Definitions and the claim

Student: In one transverse direction the global degree of coherence of a Gaussian Schell-model source is supposed to be λ/(4πε), with ε the rms emittance of the photon beam, and also q/√(4 + q²), with q the ratio of coherence length to rms source size. An emittance is built from a size and a divergence. Why should it say anything about interference?

Lecturer: Because size, divergence and coherence length are all fixed by one correlation function. Take one polarization component at one frequency ω, with time factor exp(−iωt), wavelength λ and wavenumber k = 2π/λ. The beam is paraxial and travels in vacuum along z, and x is the horizontal coordinate. We assume that the correlation function is a product of a horizontal and a vertical factor, and we work with the horizontal one. If U(x) is the random complex amplitude in a plane of constant z and ⟨…⟩ is the ensemble average, this factor is the cross-spectral density

W(x₁, x₂) = ⟨U(x₁) U*(x₂)⟩.   (1)

The intensity is I(x) = W(x, x), the total power is P = ∫ I dx, and the degree of coherence between two points is μ = W(x₁, x₂)/√[I(x₁) I(x₂)]. Integrals run over the whole real line. The global degree of coherence is defined as

ζ = (1/P²) ∬ |W(x₁, x₂)|² dx₁ dx₂.   (2)

Student: We already have μ. What does ζ add?

Lecturer: It gives one number for the whole beam. Since |W|² = I(x₁) I(x₂) |μ|², ζ is the mean of |μ|² over pairs of points, each drawn with probability density I/P. The Cauchy–Schwarz inequality applied to (1) gives |μ| ≤ 1, so ζ ≤ 1.

Student: And how does a wave have an emittance?

Lecturer: Resolve it into plane waves at angles θ to the axis, with amplitudes

V(θ) = (1/√λ) ∫ U(x) exp(−ikθx) dx.   (3)

The angular intensity J(θ) = ⟨|V|²⟩ integrates to P by Parseval's theorem. With x and θ measured from the centroids, the three second moments are

σ² = (1/P) ∫ x² I dx,
σ′² = (1/P) ∫ θ² J dθ = [1/(k²P)] ∫ ⟨|∂U/∂x|²⟩ dx,
m = [1/(kP)] ∫ x Im⟨U* ∂U/∂x⟩ dx.   (4)

The second form of σ′² is Parseval's theorem applied to ∂U/∂x. The rms emittance, with no factor π included, is

ε = √(σ²σ′² − m²).   (5)

The Gaussian Schell-model source is the premise that in the source plane

W(x₁, x₂) = I₀ exp[−(x₁² + x₂²)/(4σ²)] exp[−(x₁ − x₂)²/(2ξ²)].   (6)

Its intensity is I₀ exp[−x²/(2σ²)], so σ is indeed the rms size and P = √(2π) σI₀. The coherence length ξ is the separation at which μ has fallen to exp(−1/2), and q = ξ/σ. Both derivations will use the Gaussian integral, for A > 0 and any complex C,

∫ exp(−Ay² + 2Cy) dy = √(π/A) exp(C²/A).   (7)

First route: the area occupied in phase space

Lecturer: Change to the midpoint x = (x₁ + x₂)/2 and the separation u = x₁ − x₂, a substitution whose Jacobian has modulus 1. Fourier transformation in u defines the Wigner function

B(x, θ) = (1/λ) ∫ W(x + u/2, x − u/2) exp(−ikθu) du,   (8)

with the inverse

W(x + u/2, x − u/2) = ∫ B(x, θ) exp(ikθu) dθ.   (9)

Reversing the sign of u turns W into its complex conjugate, so B is real.

Student: Calling the second variable θ doesn't make it a direction. Why should the moments of B be those in (4)?

Lecturer: Put u = 0 in (9), and you have ∫ B dθ = I(x). Integrate (8) over x and return to x₁ and x₂; the double integral is ⟨V V*⟩, so ∫ B dx = J(θ). Differentiate (9) with respect to u at u = 0, and you have ∫ θB dθ = Im⟨U* ∂U/∂x⟩/k. Hence f = B/P has unit integral, and the means of x², θ² and xθ taken with f are σ², σ′² and m.

Now apply Parseval's theorem to the pair (8) and (9) at fixed x. The variable conjugate to u is kθ and 2π/k = λ, so ∫ |W|² du = λ ∫ B² dθ. Integrating over x and dividing by P² gives

ζ = λ ∬ f² dx dθ.   (10)

The integral of f² is the reciprocal of an area in the (x, θ) plane: a function spread uniformly over an area S would give 1/S. So ζ is the wavelength divided by the effective area that the beam occupies. That is the link between interference and emittance.

Student: But an effective area need not be the rms emittance. Where does the 4π come from?

Lecturer: From the Gaussian shape, which we have not used yet. Since x₁² + x₂² = 2x² + u²/2, the source (6) becomes

W = I₀ exp[−x²/(2σ²)] exp[−u²/(2δ²)], with 1/δ² = 1/(4σ²) + 1/ξ².   (11)

Insert this in (8) and use (7) with A = 1/(2δ²) and C = −ikθ/2. The integral over u is √(2π) δ exp(−k²δ²θ²/2). After division by P,

f(x, θ) = [1/(2πσσ′)] exp[−x²/(2σ²) − θ²/(2σ′²)],   (12)

where the divergence is σ′ = 1/(kδ), that is,

k²σ′² = 1/(4σ²) + 1/ξ².   (13)

There is no term in xθ, so m = 0 and ε = σσ′. Squaring (12) doubles the exponent, and the two integrals give √π σ and √π σ′. Therefore

∬ f² dx dθ = πσσ′/(2πσσ′)² = 1/(4πε).

The effective area is 4πε, and (10) gives

ζ = λ/(4πε).   (14)

For the other form, multiply (13) by 4σ² to get (2kε)² = 1 + 4/q². Since λ/(4π) = 1/(2k), equation (14) says that ζ = 1/(2kε), and so

ζ = q/√(4 + q²), or inversely q = 2ζ/√(1 − ζ²).   (15)

As q grows without limit, ζ tends to 1 and ε falls to λ/(4π), the emittance of a fully coherent Gaussian beam at its waist.

Student: You did all this in the source plane. Downstream the coherence length grows. Can't I gain coherence by moving my sample back?

Lecturer: Apart from a common phase, paraxial propagation over a distance z multiplies V(θ) by exp(−ikzθ²/2). Written in terms of V, definition (8) reads

B(x, θ) = (1/λ) ∫ ⟨V(θ + η/2) V*(θ − η/2)⟩ exp(ikηx) dη.

The two propagation factors combine to exp(−ikzθη), which replaces x by x − zθ. So the new distribution is f(x − zθ, θ). This shear preserves areas, and by (10) it preserves ζ. The moments become

σ(z)² = σ² + z²σ′², m(z) = zσ′²,   (16)

with σ′ unchanged, and the terms in z cancel in (5). Both sides of (14) therefore stay constant.

Student: Then what happens to (15)?

Lecturer: Complete the square in θ in the sheared form of (12). At each x you find a Gaussian in θ of rms width ε/σ(z), centred on m(z)x/σ(z)². In (9) the displaced centre produces a phase factor, and the modulus of W has the form (11) again, with σ(z) for σ and σ(z)/(kε) for δ. In the source plane δ was σ/(kε), so δ has grown by the same factor as σ. By the relation in (11), ξ has done so too:

ξ(z) = qσ(z).   (17)

The coherence length and the beam size grow in proportion, and q stays fixed.

Second route: the powers of the coherent modes

Student: The factor 4π rested on your normalization of B. Can you reach the result without the Wigner function, and without (13)?

Lecturer: Start again from (1) to (7), and treat W as the kernel of an integral operator:

∫ W(x, y) φₙ(y) dy = Pₙ φₙ(x).

By (1) the kernel is Hermitian. It is also non-negative, because for any test function v the double integral of v*(x₁) W(x₁, x₂) v(x₂) equals ⟨|∫ v*U dx|²⟩. For a continuous kernel of this kind with finite trace P, Mercer's theorem gives

W(x₁, x₂) = Σ Pₙ φₙ(x₁) φₙ*(x₂),   (18)

with orthonormal modes φₙ and powers Pₙ ≥ 0. Sums run over n = 0, 1, 2, … Each term factorizes, so each mode by itself is fully coherent. Orthonormality gives P = Σ Pₙ and ∬ |W|² dx₁ dx₂ = Σ Pₙ². In terms of the weights pₙ = Pₙ/P, definition (2) becomes

ζ = Σ pₙ².   (19)

For N equally strong modes this is 1/N, so we call 1/ζ the effective number of modes.

Student: That trades one integral for infinitely many eigenvalues. How do you get them without guessing each in turn?

Lecturer: With a generating function. Put a = 1/(4σ²) and b = 1/(2ξ²), so that (6) reads

W(x, y) = I₀ exp[−(a + b)(x² + y²) + 2bxy].

Take a positive constant g, still to be chosen, and use the generating function of the Hermite polynomials Hₙ:

G(x, t) = exp[−gx² + 2√(2g) xt − t²] = exp(−gx²) Σ Hₙ(√(2g) x) tⁿ/n!.   (20)

Apply the kernel to G. The integral is (7) with A = a + b + g and C = bx + √(2g) t, so

∫ W(x, y) G(y, t) dy = I₀ √(π/A) exp{−(a + b)x² − t² + [bx + √(2g) t]²/A}.

We require the coefficient of x² in this exponent to be −g again. That means a + b − g = b²/A, or (a + b)² − g² = b², which fixes

g = √(a² + 2ab).   (21)

Define κ = b/A, which lies between 0 and 1. The coefficient of xt is then 2√(2g) κ. The coefficient of t² is −1 + 2g/A = −(a + b − g)/A = −b²/A² = −κ². The exponent is thus that of G with t replaced by κt:

∫ W(x, y) G(y, t) dy = I₀ √(π/A) G(x, κt).

The Gaussian decay allows us to expand under the integral and compare powers of t. After normalization the modes and their powers are

φₙ(x) = (2g/π)^(1/4) (2ⁿ n!)^(−1/2) Hₙ(√(2g) x) exp(−gx²),
Pₙ = I₀ √(π/A) κⁿ.   (22)

Student: Those are some eigenfunctions. How do you know that you haven't missed any?

Lecturer: The Hermite–Gauss functions are a complete set, so no further function is orthogonal to all of them. The powers also add up. From (21), (a + g)² = 2aA, and 1 − κ = (a + g)/A. The geometric series then gives Σ Pₙ = I₀ √(π/(2a)) = √(2π) σI₀, which is the whole of P.

The weights are therefore pₙ = (1 − κ)κⁿ, and (19) is another geometric series:

ζ = (1 − κ)²/(1 − κ²) = (1 − κ)/(1 + κ).   (23)

Substituting κ = b/A turns this into (a + g)/(a + 2b + g). By (21), a + 2b = g²/a, so the denominator is g(a + g)/a and the ratio is a/g. Finally 2b/a = 4/q², which gives

ζ = a/g = 1/√(1 + 4/q²) = q/√(4 + q²).   (24)

Student: That is one form. But no angle has appeared so far. Where is the emittance?

Lecturer: The moments (4) are linear in W, because ⟨|∂U/∂x|²⟩ is ∂²W/∂x₁∂x₂ at x₁ = x₂ = x, and ⟨U* ∂U/∂x⟩ is ∂W/∂x₁ there. By (18), each moment of the beam is the mean of the moments of the modes, with weights pₙ. The modes are real and each is even or odd, so their centroids and mixed moments vanish. The Hermite recurrence relations give

x φₙ = [√(n + 1) φₙ₊₁ + √n φₙ₋₁]/(2√g),
dφₙ/dx = √g [√n φₙ₋₁ − √(n + 1) φₙ₊₁].

Square these and integrate, using orthonormality. Mode n has the mean square size (2n + 1)/(4g) and the mean square divergence (2n + 1)g/k². With M = Σ (2n + 1)pₙ, the beam has σ² = M/(4g) and σ′² = Mg/k². The constant g cancels in the product, leaving

ε = M/(2k) = Mλ/(4π).   (25)

For our geometric weights Σ n pₙ = κ/(1 − κ), so

M = 1 + 2κ/(1 − κ) = (1 + κ)/(1 − κ).   (26)

This is the reciprocal of (23). Hence ζ = 1/M = λ/(4πε), and the Wigner function has not been used.

Student: Is ζ then the fraction of the power in the lowest mode?

Lecturer: No. Solving (23) for κ gives κ = (1 − ζ)/(1 + ζ), so that fraction is

p₀ = 1 − κ = 2ζ/(1 + ζ).   (27)

It exceeds ζ for every partially coherent source of this family, and p₀/ζ tends to 2 as ζ tends to zero. The first N modes together carry the fraction 1 − κᴺ.

The horizontal direction of a model ring

Student: For a third-generation storage ring, may I put the emittance of the electrons into (14)?

Lecturer: Our ε belongs to the photons, so we need a model that connects the two. Assume that every electron emits the same coherent Gaussian beam, with its waist in the source plane and with size σᵣ and divergence σᵣ′, so that σᵣσᵣ′ = λ/(4π). Each such beam is displaced and tilted by the position and angle of its electron, which shifts its Wigner function by those amounts. Assume also that the emission phases are independent and uniformly distributed, so that cross terms between electrons average to zero. Let the positions and angles be independent Gaussian variables with rms values σₑ and σₑ′. Then f is a convolution of two Gaussians. It has the form (12), and the variances add:

σ² = σₑ² + σᵣ², σ′² = σₑ′² + σᵣ′².   (28)

Multiplying out gives ε² = (σₑσₑ′ + σᵣσᵣ′)² + (σₑσᵣ′ − σᵣσₑ′)². So ε is at least the electron emittance σₑσₑ′ plus λ/(4π), and using the electron emittance in (14) overestimates ζ.

Student: By how much, at 8 keV?

Lecturer: The wavelength is 0.155 nm, and λ/(4π) = 0.0123 nm. Take the assumed model values σₑ = 200 μm, σₑ′ = 20 μrad and σᵣ′ = 5 μrad; the numbers that follow belong to this model. Then σᵣ = 2.47 μm, and (28) gives σ = 200 μm and σ′ = 20.6 μrad. The photon emittance is ε = 4.12 nm·rad, and the first route gives ζ = 0.00299. The electron emittance of 4 nm·rad would have given 0.00308.

The same source has ξ = 1.20 μm by (13), so q = 0.00598. The second route then gives κ = 0.99404, and (23) returns ζ = 0.00299. The effective number of modes is 334. The lowest mode carries 0.596% of the power, and it takes 385 modes to collect nine tenths of it.

Student: And if I need more coherence than that on a sample?

Lecturer: Place the sample 30 m from the source. By (16) and (17) the beam there has σ(z) = 650 μm and ξ(z) = 3.89 μm. On a model wafer facing the beam, with vertical metal lines at an assumed pitch of 100 nm, that coherence length spans 39 periods.

Now put a centred aperture with a Gaussian transmission profile, and unit transmission on axis, directly in front of the wafer. It multiplies W by one real factor for each of the two points. These factors cancel in μ, so ξ(z) is unchanged while the rms size drops to some σₛ. Definition (2) involves the modulus of W and not its phase, so (15) applies with the new ratio qₛ = ξ(z)/σₛ. The peak intensity is unchanged, so the transmitted fraction is σₛ/σ(z) = q/qₛ. To reach ζ = 1/2 you need qₛ = 2/√3, which means σₛ = 3.37 μm and a transmitted fraction of 0.518%.

The step from q to qₛ is a move along the curve (15), plotted here on logarithmic axes together with the lowest-mode fraction p₀ from (27). For small q, ζ follows q/2 and p₀ is about twice as large, while for large q both approach 1. Free propagation leaves the model beam at q = 0.00598; the aperture takes it to qₛ = 1.15, and since the curve is nearly linear over this range, ζ rises by almost the same factor by which the power falls.

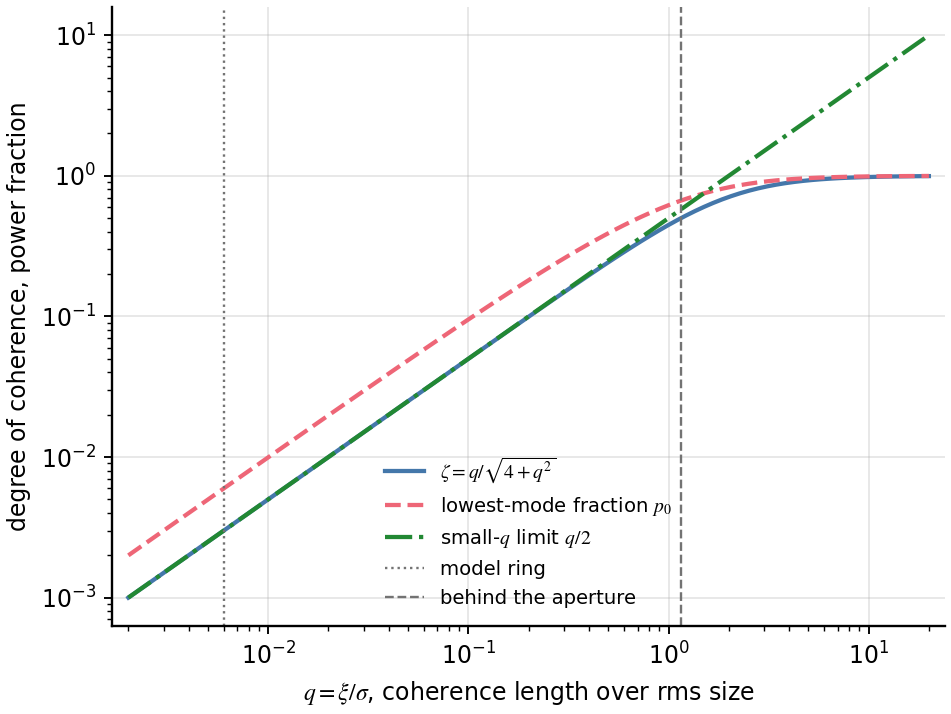

What each route assumes

Student: The two routes agree, but they start from the same premises. Which are those?

Lecturer: Both take a scalar field at one frequency, paraxial angles, the definitions (2), (4) and (5), and the form (6) with its convention for ξ. Both take the correlation function to separate into horizontal and vertical factors. The integrals in the two-dimensional version of (2) then separate too, so the global degree of coherence of the whole beam is our ζ multiplied by its vertical counterpart.

Student: What does the first route need beyond that? Didn't you treat B as a probability density, although nothing in (8) makes it positive?

Lecturer: The sign of B was not used. Equation (10) needs finite power and Parseval's theorem, that is, a square-integrable W, and it holds whatever the shape of the beam. The shape entered at one step, when we found the effective area to be 4πε. That step takes f to be Gaussian in x and θ jointly. The beam need not be at a waist: the shear that replaces θ by θ − mx/σ² removes the mixed moment, preserves areas, and leaves a Gaussian with widths σ and ε/σ.

Student: Then what stops me from choosing a Gaussian f with ε below λ/(4π) and getting ζ above 1?

Lecturer: The integrals would go through, but (13) would make 1/ξ² negative. Then |μ| would exceed 1, which (1) forbids. So the first route takes it as a premise that f comes from an ensemble of fields.

Student: And the second route?

Lecturer: It uses that premise at the outset, as the non-negativity in Mercer's theorem, together with continuity and finite trace. Those conditions give (19) for any shape of beam. The Gaussian model then enters twice: it makes the weights geometric, which gives (23) and (24), and it makes the modes Hermite–Gauss functions of one common width, which gives (25).

Student: Suppose I keep those modes and change the weights. Is λ/(4πε) at least a bound on ζ?

Lecturer: It is neither an upper nor a lower bound. Equations (19) and (25) still hold, but M and Σ pₙ² are no longer tied together by (23) and (26). Put all the power into φ₁. Then ζ = 1, while M = 3 and λ/(4πε) = 1/3. Now take p₀ = 2/3 and p₁ = 1/3 instead. Then ζ = 5/9, while M = 5/3 and λ/(4πε) = 3/5, which is the larger of the two.

Student: And if I keep the weights and change the modes?

Lecturer: Multiply the field in the source plane by exp(iγx³), with γ a real constant. Every mode acquires this phase and the set stays orthonormal, so the weights and ζ are unchanged. So are I and |μ|, and with them q. But the phase adds a local tilt 3γx²/k. Because the original W is real, there is no cross term in (4), and the variance of the tilt over the intensity profile, 18γ²σ⁴/k², adds to σ′². The tilt is even in x, so m stays zero. Therefore ε² increases by 18γ²σ⁶/k², and λ/(4πε) drops below ζ.

The form q/√(4 + q²) thus follows from Gaussian profiles of I and |μ|, whatever the phase of W. The form λ/(4πε) follows from a Gaussian distribution in phase space. The source (6) meets both conditions, in its own plane and after free paraxial propagation, and for it

ζ = λ/(4πε) = q/√(4 + q²).